One- and two-phonon assisted tunnelling

Model and conventions

A particle tunnels between two wells, labelled σ_z = +1 and σ_z = −1, and couples linearly to harmonic phonons. Problems 1 to 7 use units with ħ = k_B = 1 and β = 1/T. Integrals without limits run over the real line. The Hamiltonian is

H = (ε/2)σ_z − (Δ/2)σ_x + Σ_j ω_j b_j†b_j + (σ_z/2) Σ_j c_j(b_j + b_j†).  (1)

Here σ_x and σ_z are Pauli matrices, ε > 0 is the bias, and the tunnelling energy Δ is independent of the phonon coordinates. The real couplings c_j define the spectral density

J(ω) = Σ_j c_j² δ(ω − ω_j) = Aω^s exp(−ω/ω_c),  (2)

with strength A, cutoff ω_c and an integer s ≥ 3. The reorganisation energy λ, the Debye–Waller exponent W and the dressed tunnelling energy Δ_eff are

λ = ∫₀^∞ (J/ω) dω = (s−1)! Aω_c^s,
W = ∫₀^∞ (J/ω²) coth(βω/2) dω,
Δ_eff = Δ exp(−W/2).  (3)

The value of Δ_eff at T = 0 is written Δ₀.

Rates are taken to order Δ² by Fermi's golden rule, with the phonons in thermal equilibrium in the initial well, under the premises Δ_eff ≪ ε and Γ ≪ ε. The population p of the upper well obeys dp/dt = −k↓p + k↑(1 − p), so the relaxation rate is Γ = k↓ + k↑. "Small bias" means the limit ε → 0 of the coefficient of Δ², with these premises kept.

Results

The rate Γ is a sum of terms Γ_m in which m phonons are emitted or absorbed. For ε ≪ ω_c the one-phonon term is

Γ₁ = (π/2) Δ_eff² A ε^(s−2) coth(βε/2).  (4)

At small bias and for T ≪ ω_c the two-phonon term is

Γ₂ = π (2s−4)! ζ(2s−4) Δ_eff² A² T^(2s−3),  (5)

where ζ is the Riemann zeta function. At fixed Δ_eff and for ε ≪ T, the two terms vary as T and T³ for s = 3. For s = 5 they vary as ε²T and T⁷, the latter being the Flynn–Stoneham law. For s = 3 the temperature dependence of Δ_eff² cancels the T³ term in the total rate.

For T ≫ ω_c, T³ ≫ λω_c² and λT ≫ ω_c², the sum of all terms at small bias takes the small-polaron Arrhenius form

Γ = (Δ²/2) √(π/(λT)) exp(−E_a/T),  E_a = λ/4.  (6)

Problem 1. The golden-rule integral

With n = 1/(exp(βω) − 1), show that

k↓ = (Δ_eff²/4) ∫ exp(iεt + φ(t)) dt,
φ(t) = ∫₀^∞ (J/ω²)[(n+1) exp(−iωt) + n exp(iωt)] dω,  (7)

and that k↑ follows on replacing ε by −ε.

Solution. Let X = Σ_j (c_j/ω_j)(b_j† − b_j). The unitary operator U = exp(σ_z X/2) gives Ub_jU† = b_j − σ_z c_j/(2ω_j). In UHU† the linear coupling is absent and both wells are lowered by λ/4. The tunnelling term becomes −(Δ/2)[σ₊exp(X) + σ₋exp(−X)], where σ₊ takes the lower well to the upper one and σ₋ is its adjoint. With the energy delta function written as a time integral, the golden rule reads

k↓ = (Δ²/4) ∫ exp(iεt) ⟨exp(X(t)) exp(−X(0))⟩ dt,

where X(t) evolves under the free phonon Hamiltonian.

Since X is linear in the oscillators, the thermal average is Gaussian and equals exp[⟨X²⟩ − ⟨X(t)X(0)⟩]. The averages ⟨b†b⟩ = n and ⟨bb†⟩ = n + 1 give ⟨X(t)X(0)⟩ = −φ(t). Because 2n + 1 = coth(βω/2), we have φ(0) = W. The average is therefore exp(−W + φ(t)), which proves (7). The uphill transition reverses the signs of ε and X, and the average is even in X.

Problem 2. The phonon series

Define

G(ω) = J(|ω|)/[2ω² sinh(β|ω|/2)],
ψ(t) = ∫ G(ω) cos(ωt) dω,  u = ψ(0),  (8)

and let G_m be the convolution of m factors G, with G₁ = G. Show that Γ is the sum over m ≥ 1 of

Γ_m = πΔ_eff² cosh(βε/2) G_m(ε)/m!,  (9)

and that

Γ = (Δ_eff²/2) cosh(βε/2) ∫ cos(εt)[exp(ψ(t)) − 1] dt.  (10)

Solution. The factors n + 1 and n equal exp(±βω/2)/[2 sinh(βω/2)]. Counting emission as positive and absorption as negative frequency gives

φ(t) = ∫ G(ω) exp(βω/2) exp(−iωt) dω.

Expand exp(φ) in (7). The zeroth power gives 2πδ(ε), which vanishes for ε > 0. In the m-th power the time integral gives 2πδ(ε − ω₁ − … − ω_m), so the m factors exp(βω_i/2) combine to exp(βε/2). Hence

k↓ = (π/2)Δ_eff² exp(βε/2) Σ_(m≥1) G_m(ε)/m!.

Each G_m is even, so k↑ = exp(−βε)k↓, which is detailed balance. Adding the two rates gives (9). For s ≥ 3 the function G is bounded and G_m ≤ u^(m−1) max G, so the series converges. Inserting 2πG_m(ε) = ∫ cos(εt) ψ(t)^m dt and summing gives (10).

Problem 3. The one-phonon law

Prove (4) and find its limits at low and high temperature.

Solution. For m = 1, equations (8) and (9) give

Γ₁ = (π/2)Δ_eff² [J(ε)/ε²] coth(βε/2).

For ε ≪ ω_c the cutoff factor in J tends to 1, and (4) follows. For T ≪ ε the hyperbolic cotangent tends to 1, which leaves the spontaneous emission of a phonon of energy ε. For T ≫ ε it tends to 2T/ε, so that

Γ₁ = πΔ_eff² A ε^(s−3) T.  (11)

This is independent of the bias for s = 3 and vanishes as ε² for s = 5.

Problem 4. The two-phonon law

Prove (5) and evaluate it for s = 3 and s = 5.

Solution. At small bias (9) gives Γ₂ = (π/2)Δ_eff² G₂(0), with G₂(0) = ∫ G² dω. Since 1/[4 sinh²(βω/2)] = n(n+1),

Γ₂ = πΔ_eff² ∫₀^∞ (J²/ω⁴) n(n+1) dω.

The factor n(n+1) describes the absorption of one phonon and the emission of another of the same frequency. It confines the integral to ω of order T, so for T ≪ ω_c the cutoff factor tends to 1. Put x = βω, which extracts the factor A²T^(2s−3), and use n(n+1) = −dn/dx. Integration by parts and the series n = Σ_(l≥1) exp(−lx) give

∫₀^∞ x^(2s−4) n(n+1) dx = (2s−4) ∫₀^∞ x^(2s−5) n dx = (2s−4)! ζ(2s−4).

This proves (5). Inserting the values of ζ(2) and ζ(6) gives

Γ₂ = (π³/3) Δ_eff² A² T³  for s = 3,
Γ₂ = (16π⁷/21) Δ_eff² A² T⁷  for s = 5.  (12)

Problem 5. The expansion parameter and the T⁷ law

Show that u controls the higher terms at small bias, and find when the total rate for s = 5 is proportional to T⁷.

Solution. The Cauchy–Schwarz inequality gives G₂(ω) ≤ G₂(0). Each further convolution multiplies this bound by u. At small bias, therefore,

Σ_(m≥3) Γ_m ≤ Γ₂ Σ_(m≥3) 2u^(m−2)/m! ≤ Γ₂ (u/3) exp(u).

The thermal part of W is ∫₀^∞ 2n(J/ω²) dω. It is at most u, because 2n ≤ 1/sinh(βω/2). Thus Δ_eff² lies between Δ₀² exp(−u) and Δ₀².

For T ≪ ω_c, the series 1/sinh(x/2) = 2Σ_(l≥0) exp(−(l+½)x) gives

u = 2(s−2)! (2^(s−1) − 1) ζ(s−1) A T^(s−1).  (13)

This is π²AT² for s = 3 and 2π⁴AT⁴ for s = 5. For s = 5, equations (11) and (12) give

Γ₂/Γ₁ = (ε_×/ε)²,  ε_×² = (16π⁶/21) AT⁶.  (14)

For u ≪ 1 and Δ_eff ≪ ε ≪ ε_×, the total rate is consequently Γ₂ with Δ₀ in place of Δ_eff, and it is proportional to T⁷.

Problem 6. All orders for s = 3

Take the limit of small T/ω_c and ε/ω_c, in which the cutoff factor is dropped from G and from the thermal part of W. Show that

Γ_(m+1)/Γ_m = A(ε² + 4π²m²T²)/[2m(m+1)(2m+1)],  (15)

and that at small bias

Γ = πΔ₀²AT [1 + u²/30 + O(u³)].  (16)

Solution. Insert the series for 1/sinh into (8) and integrate term by term. The partial-fraction expansion of π²/sin²(πz) sums the result, with l running over all integers:

ψ(t) = A Σ_l [β(l+½) + it]^(−2) = u f(y),

where f = 1/cosh²y, y = πTt and u = π²AT². Differentiation gives

d²(f^m)/dy² = 4m²f^m − 2m(2m+1)f^(m+1).

Multiply by cos(εt) and integrate. Two integrations by parts replace the second derivative by the factor −(ε/πT)². The transform of f^(m+1) is thus that of f^m times [(ε/πT)² + 4m²]/[2m(2m+1)]. The expansion of (10) supplies the further factor u/(m+1), and (15) follows.

At small bias (15) gives Γ₂/Γ₁ = u/3 and Γ₃/Γ₂ = 4u/15. The thermal part of W is A∫₀^∞ 2ωn dω = π²AT²/3, so that

Δ_eff² = Δ₀² exp(−u/3).  (17)

With (11),

Γ = πΔ₀²AT exp(−u/3)[1 + u/3 + 4u²/45 + O(u³)].

In the product the terms linear in u cancel, and the coefficient of u² is 4/45 − 1/9 + 1/18 = 1/30. This proves (16). The T³ rate of two-phonon events is offset by an equal loss of one-phonon events, and in this limit the first correction to the linear law is of order T⁵.

The cancellation that leads to (16) is seen when the small-bias rates for s = 3, without the cutoff factor, are divided by the linear law πΔ₀²AT and plotted against u. As Γ₂ grows, Γ₁ falls with the same initial slope, so the sum of all orders (10) starts flat and stays close to (16). At u = 1 the one-phonon term lies 28 % below the linear law, while the total lies only 3.6 % above it.

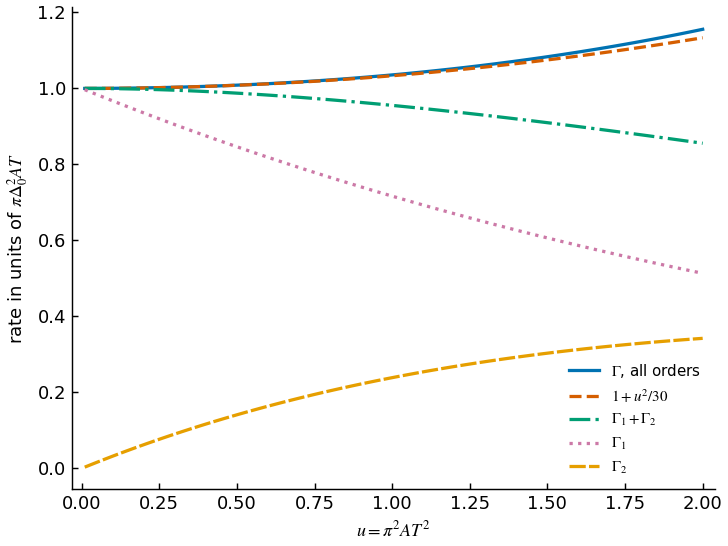

Problem 7. The Arrhenius limit

Evaluate (10) at small bias for u ≫ 1 and derive (6).

Solution. Since G is non-negative and continuous, ψ takes its largest value u at t = 0 and is smaller elsewhere. It falls at least as 1/t², because G is smooth apart from at most a kink at ω = 0. For u ≫ 1 Laplace's method therefore applies, with ψ ≈ u − κt²/2, and gives

Γ = (Δ²/2) √(2π/κ) exp(−B),  (18)

κ = ∫₀^∞ J/sinh(βω/2) dω,
B = W − u = ∫₀^∞ (J/ω²) tanh(βω/4) dω.

The last form uses coth x − 1/sinh x = tanh(x/2). For T ≫ ω_c at fixed s, expansion of the hyperbolic functions gives

κ → 2λT,
u → 2λT/[(s−1)(s−2)ω_c²],
B = λ/(4T) − s(s+1)λω_c²/[3(4T)³] + ….

The condition u ≫ 1 becomes λT ≫ ω_c², and the second term of B tends to zero for T³ ≫ λω_c². Equation (18) then reduces to (6), with E_a = λ/4. For λ ≫ ω_c these conditions admit the interval (λω_c²)^(1/3) ≪ T ≪ λ, in which the exponent is large.

By (8), u rises monotonically with T from zero and without bound. For λ ≫ ω_c, equation (13) places u = 1 at T ≪ ω_c, below that interval. At such strong coupling, heating thus carries the rate from the power laws at u ≪ 1, through the many-phonon form (18), to the Arrhenius law.

Problem 8. Elastic coupling gives s = 3 or s = 5

Restore ħ, so that the coupling in (1) is (σ_z/2)Σ_j ħc_j(b_j + b_j†). Take an isotropic continuum of density ρ with one longitudinal and two transverse branches, of sound speeds v_l and v_t. Let each mode couple through its scalar strain e, with a constant γ independent of branch and direction. Find s and A when (a) the wells shift oppositely, by ±γe, and (b) the wells lie a distance d apart and each shifts by γ times the local strain.

Solution. In a volume V, a mode of wave number q = ω/v has the strain amplitude q√(ħ/(2ρVω)). Each branch has Vω²/(2π²v³) modes per unit angular frequency.

(a) The energy difference of the wells changes by 2γe, so c_j² = 2γ²ω/(ħρVv²). Multiplying by the mode density and summing over branches gives s = 3, with strength

A₃ = γ²(1/v_l⁵ + 2/v_t⁵)/(π²ħρ).  (19)

(b) The shift common to both wells is removed by displacing the oscillators. The energy difference is γ times the difference of the two local strains. For a wave at angle θ to the line joining the wells, this multiplies c_j² of case (a) by sin²(qd cos θ/2). For qd ≪ 1 the directional average of this factor is q²d²/12. Hence s = 5, with strength

A₅ = γ²d²(1/v_l⁷ + 2/v_t⁷)/(12π²ħρ).  (20)

In both cases the cutoff factor of (2) is imposed as part of the model.

Problem 9. Two-level systems in a model of vitreous SiO₂ up to 1 K

Represent the glass by the continuum of Problem 8 with the assumed parameters ρ = 2000 kg/m³, v_l = 6000 m/s, v_t = 4000 m/s, γ = 1 eV and ħω_c/k_B = 100 K. All results below belong to this model. A two-level system has the bias ε/k_B = 0.1 K and an assumed Δ₀/k_B = 0.005 K. Find Γ₁ and Γ₂ for coupling (a), and decide whether the Arrhenius law applies. Then decide whether coupling (b), with an assumed d = 0.3 nm, gives the T⁷ law.

Solution. Equation (19) gives A₃ = 2.57 × 10⁻²⁶ s². By (13), u = (T/T₀)², with

T₀ = ħ/(πk_B√A₃) = 15.2 K.

With ħ and k_B restored, (4), (15) and (17) become

Γ₁ = Γ_sp exp(−u/3) coth(ε/(2k_BT)),
Γ_sp = πA₃Δ₀²ε/(2ħ³) = 226 s⁻¹,
Γ₂/Γ₁ = A₃[ε² + 4π²(k_BT)²]/(12ħ²).

These give the following values.

T (K) | Γ₁ (s⁻¹) | Γ₂ (s⁻¹) | Γ₂/Γ₁
0.02 | 229 | 2.17 × 10⁻⁴ | 9.46 × 10⁻⁷
0.1 | 490 | 0.00727 | 1.48 × 10⁻⁵
0.3 | 1370 | 0.179 | 1.31 × 10⁻⁴
1 | 4520 | 6.55 | 0.00145

The premises hold, since Δ₀/ε = 0.050 and ħΓ₁/ε is at most 3.5 × 10⁻⁷ in the table. At 1 K the next ratio is Γ₃/Γ₂ = 0.00116, and by (15) the later ratios are smaller still. If the cutoff factor is kept in W, G and G₂, the ratio Γ₂/Γ₁ at this temperature is 0.00139, and Γ₁ + Γ₂ lies 0.10 % below Γ_sp coth(ε/(2k_BT)).

The reorganisation energy is λ = 2ħA₃ω_c³ = 75.8 meV, so E_a = 19.0 meV. However, u is at most 0.00434 in this temperature range and k_BT ≪ ħω_c, so the conditions of the Arrhenius law (6) are not met.

For coupling (b), equation (20) gives A₅ = 1.16 × 10⁻⁵³ s⁴. At 1 K, equation (13) gives u = 6.7 × 10⁻⁷ and equation (14) gives ε_×/k_B = 1.6 mK, a value that falls as T³ on cooling. The T⁷ law requires Δ_eff ≪ ε ≪ ε_×. Since Δ_eff exceeds ε_× up to 1 K, no bias meets this condition in this temperature range.

With coupling (a), the two-level system of the model glass therefore relaxes by the one-phonon law. Its relaxation time 1/Γ is 4.42 ms at T = 0. For k_BT ≫ ε the time falls as 1/T, reaching 0.221 ms at 1 K.